\section*{Which changes move the limiting current of copper at a microdisk?}

\textbf{Lecturer:} A platinum disk of radius 5 $\mathrm{\mu m}$ lies flush in a wide insulating plane. Above it is a still CuSO$_4$ solution of concentration 10 $\mathrm{mol\,m^{-3}}$. Copper deposits at the steady limiting current, so the Cu$^{2+}$ concentration at the disk is zero. We change one condition at a time: the charge of the anion, its diffusivity, the disk radius, the salt concentration, and finally the amount of added sodium sulfate. For each change, tell me which way the current moves and by how much.

\textbf{Student:} Under which premises?

\textbf{Lecturer:} Dilute-solution transport with constant diffusivities, full dissociation, electroneutrality, and a deposit too thin to alter the disk. Reduction of Cu$^{2+}$ to metal is the one electrode reaction. I quote currents as magnitudes, and $\phi=F\Phi/RT$ is the scaled potential, zero in the bulk.

\textbf{Student:} At the limiting current, diffusion sets the rate. Why should a field matter?

\textbf{Lecturer:} Because the anion has to stay behind. For an ion $k$ of signed charge number $\zeta_k$, the flux is
\begin{equation}
\mathbf N_k=-D_k c_k\nabla u_k,\qquad u_k=\ln c_k+\zeta_k\phi .
\end{equation}
For an inert ion in the steady state, $\nabla\cdot\mathbf N_k=0$, and no flux crosses the disk or the insulator. Far away $u_k$ has its bulk value $u_{k,\infty}$. Multiply the balance by $u_k-u_{k,\infty}$ and integrate by parts. The boundary terms vanish, which leaves
\begin{equation}
\int c_k|\nabla u_k|^2\,dV=0 .
\end{equation}
So $u_k$ is uniform, and the inert ion has zero flux everywhere.

\textbf{Student:} In the pure salt the anion concentration also goes to zero at the disk. Then your logarithm diverges.

\textbf{Lecturer:} Start with a small positive surface concentration and let it go to zero at the end. Let the cation have charge $z_+$ and the anion charge magnitude $z_-$. The anion's rest condition is $\nabla c_-=z_-c_-\nabla\phi$. Electroneutrality, $z_+c_+=z_-c_-$, makes the two concentrations proportional, so $c_+\nabla\phi=\nabla c_+/z_-$. The cation flux becomes
\begin{equation}
\mathbf N_+=-D_+\left(\nabla c_++z_+c_+\nabla\phi\right)
=-\left(1+\frac{z_+}{z_-}\right)D_+\nabla c_+ .
\end{equation}
Since $\nabla\cdot\mathbf N_+=0$, $c_+$ obeys Laplace's equation. Its boundary values are those of the fully supported case, in which the field term is absent. The concentration profile is therefore the same, whatever the electrode shape, and
\begin{equation}
i_L=\left(1+\frac{z_+}{z_-}\right)i_d .
\end{equation}

\textbf{Student:} And $i_d$ for the disk?

\textbf{Lecturer:} Laplace's equation for a flush disk of radius $a$ gives the supported flux density $2D_+c_\infty/(\pi\sqrt{a^2-r^2})$ at distance $r$ from the centre, where $c_\infty$ is the bulk cation concentration. Integrated over the disk and multiplied by $z_+F$, it yields
\begin{equation}
i_d=4z_+FD_+c_\infty a .
\end{equation}
With an assumed Cu$^{2+}$ diffusivity of 700 $\mathrm{\mu m^2\,s^{-1}}$, $i_d$ is 27.0 nA. For CuSO$_4$ both charges are 2, the factor is 2, and the model's limiting current is 54.0 nA. That is our starting point.

\subsection*{Change 1: a singly charged anion}

\textbf{Lecturer:} Replace sulfate by an inert anion of charge magnitude 1, at the same Cu$^{2+}$ concentration and diffusivity. Reason first.

\textbf{Student:} A weaker charge feels a weaker force. Less electrical action, less current.

\textbf{Lecturer:} The first half is right, and it reverses your conclusion. The anion must still be held against its own concentration gradient. With half the charge, it needs twice the field. Cu$^{2+}$ keeps its charge, so its migration flux doubles while its diffusion flux stays the same.

\textbf{Student:} Before, diffusion and migration each contributed one $i_d$. Now it is one plus two, so the current should rise by half.

\textbf{Lecturer:} Now calculate:
\begin{equation}
\frac{i_L(z_-=1)}{i_L(z_-=2)}=\frac{1+2/1}{1+2/2}=\frac32 .
\end{equation}
The current rises from 54.0 to 81.0 nA.

\subsection*{Change 2: an anion that diffuses half as fast}

\textbf{Student:} This one must matter. If the anion is slower, the cation carries a larger share of the current, so $i_L$ goes up.

\textbf{Lecturer:} Look at the anion's rest condition. Its diffusivity multiplies both its diffusion flux and its migration flux. The two cancel, so $D_-$ drops out. I predict no change.

\textbf{Student:} But the transference number does change. I want to see where that goes.

\textbf{Lecturer:} Then eliminate the field instead. For the 2:2 salt, with common concentration $c$ and current density $\mathbf j$, the two fluxes combine to
\begin{equation}
\mathbf N_+=-D_s\nabla c+\frac{t_+\mathbf j}{2F},\qquad
D_s=\frac{2D_+D_-}{D_++D_-},\qquad
t_+=\frac{D_+}{D_++D_-}.
\end{equation}
With the anion at rest, $\mathbf j=2F\mathbf N_+$. Hence
\begin{equation}
\mathbf N_+=-\frac{D_s}{1-t_+}\nabla c=-2D_+\nabla c .
\end{equation}
Take an assumed anion diffusivity of 1000 $\mathrm{\mu m^2\,s^{-1}}$ and halve it. Then $t_+$ rises from 0.412 to 0.583, as you said. But $D_s$ falls from 824 to 583 $\mathrm{\mu m^2\,s^{-1}}$. The quotient $D_s/(1-t_+)$ is 1400 $\mathrm{\mu m^2\,s^{-1}}$ before and 1400 $\mathrm{\mu m^2\,s^{-1}}$ after.

\textbf{Student:} So my larger share is a share of a slower salt, and the current stays at 54.0 nA.

\subsection*{Change 3: twice the radius, or twice the salt}

\textbf{Student:} Double the radius and the area is four times as large. Four times the current?

\textbf{Lecturer:} The profile stretches with the disk, so every concentration gradient halves. Four times the area at half the flux density gives twice the current. The factor depends on the charges alone, so it stays at 2. The calculation agrees, because $i_d$ is proportional to $a$: the current becomes 108 nA.

\textbf{Student:} Now go back to the first disk and double the CuSO$_4$ concentration. The solution conducts twice as well. So the field should weaken, and migration should lose ground to diffusion.

\textbf{Lecturer:} The field follows from $\nabla\phi=\nabla\ln c/z_-$. Doubling $c$ everywhere leaves that unchanged. The migration flux contains $c\nabla\phi$, so it doubles, and the diffusion flux doubles too. With fixed diffusivities the current again becomes 108 nA, and the factor remains 2.

\subsection*{Change 4: some sodium sulfate}

\textbf{Lecturer:} Return to the original solution and dissolve Na$_2$SO$_4$ in it, with $\sigma$ moles per mole of CuSO$_4$. Sodium is inert. Start with $\sigma=$ 0.01.

\textbf{Student:} One foreign formula unit per hundred. The current drops by about 1\,\%.

\textbf{Lecturer:} The sign is right. For the size, look at the disk surface, where copper is absent. Write $b$ for the sulfate and $m$ for the sodium concentration. Both ions are at rest, so $b=b_\infty e^{2\phi}$ and $m=m_\infty e^{-\phi}$. The product $bm^2$ is therefore uniform. At the disk, neutrality demands $m_0=2b_0$. With $b_\infty=(1+\sigma)c_\infty$ and $m_\infty=2\sigma c_\infty$,
\begin{equation}
b_0=c_\infty\,\sigma^{2/3}(1+\sigma)^{1/3}.
\end{equation}
In pure CuSO$_4$ the sulfate falls to zero at the disk. Now some remains, and its amount begins as $\sigma^{2/3}$, which exceeds $\sigma$ when $\sigma<1$.

\textbf{Student:} Because the field gathers sodium at the disk. So the loss should begin as $\sigma^{2/3}$ too. What is the coefficient?

\textbf{Lecturer:} Calculate it from the copper flux. Neutrality gives $c=b-m/2$. The rest conditions give $2c\nabla\phi=\nabla b+\nabla m$. Therefore
\begin{equation}
\mathbf N_+=-D_+\left(\nabla c+2c\nabla\phi\right)=-D_+\nabla G,\qquad G=2b+\frac m2 .
\end{equation}
$G$ obeys Laplace's equation, is uniform on the disk, and has zero normal gradient on the insulator. Its profile has the same shape as the supported copper profile, with the difference $G_\infty-G_0$ in place of $c_\infty$. Since $G_0=3b_0$,
\begin{equation}
E(\sigma)=\frac{i_L}{i_d}=2+3\sigma-3\sigma^{2/3}(1+\sigma)^{1/3}.
\end{equation}
For small $\sigma$, $E$ falls below 2 by $3\sigma^{2/3}$ to leading order.

\textbf{Student:} How do I know the current doesn't turn up again? There is a $+3\sigma$ in there.

\textbf{Lecturer:} Set $q^3=\sigma/(1+\sigma)$. Then $q$ rises from 0 to 1 as $\sigma$ grows, and
\begin{equation}
E=\frac{2+2q-q^2}{1+q+q^2},\qquad
\frac{dE}{dq}=-\frac{3q(q+2)}{(1+q+q^2)^2}<0 .
\end{equation}
The current falls steadily from $2i_d$ towards $i_d$. The lower limit is the fully supported current. For four additions the formula gives:

\begin{center}
\begin{tabular}{ccc}
Na$_2$SO$_4$ ($\mathrm{mol\,m^{-3}}$) & $E$ & $i_L$ (nA)\\
\hline
0.1 & 1.89 & 51.1\\
1 & 1.63 & 44.1\\
10 & 1.22 & 33.0\\
100 & 1.03 & 27.9
\end{tabular}
\end{center}

\textbf{Student:} The first line is a drop of 5.49\,\%. That is more than five times my guess.

\textbf{Lecturer:} Your guess was linear in $\sigma$, and the response is not. Try one more: how much Na$_2$SO$_4$ removes half of the migration contribution?

\textbf{Student:} That contribution is $E-1$, so I need $E=3/2$. In terms of $q$,
\begin{equation}
5q^2-q-1=0,\qquad q=\frac{1+\sqrt{21}}{10},\qquad \sigma=\frac{q^3}{1-q^3}.
\end{equation}
This gives $\sigma=$ 0.211, or 2.11 $\mathrm{mol\,m^{-3}}$ of Na$_2$SO$_4$. The current is then 40.5 nA, a quarter below the starting value.

The limiting current falls steadily from the pure CuSO$_4$ value towards the fully supported one, and at the marked addition it is midway between them. The curve gives $i_L$ against the Na$_2$SO$_4$ concentration on a logarithmic scale, with the CuSO$_4$ concentration held at 10 $\mathrm{mol\,m^{-3}}$, the disk radius at 5 $\mathrm{\mu m}$ and the Cu$^{2+}$ diffusivity at 700 $\mathrm{\mu m^2\,s^{-1}}$.

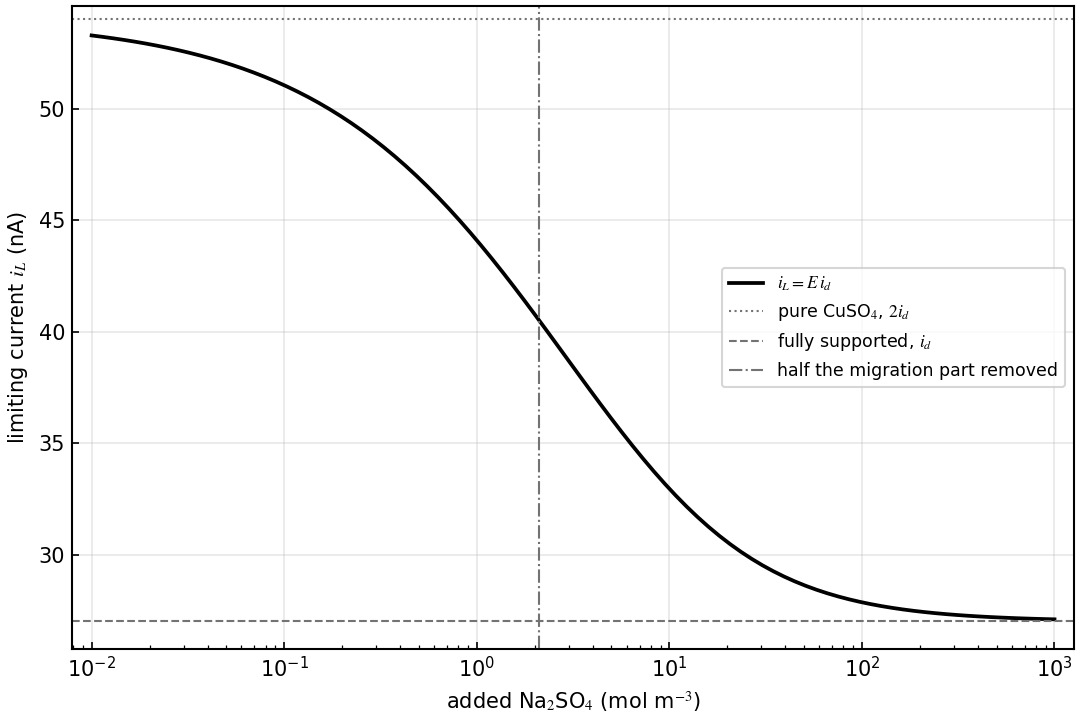

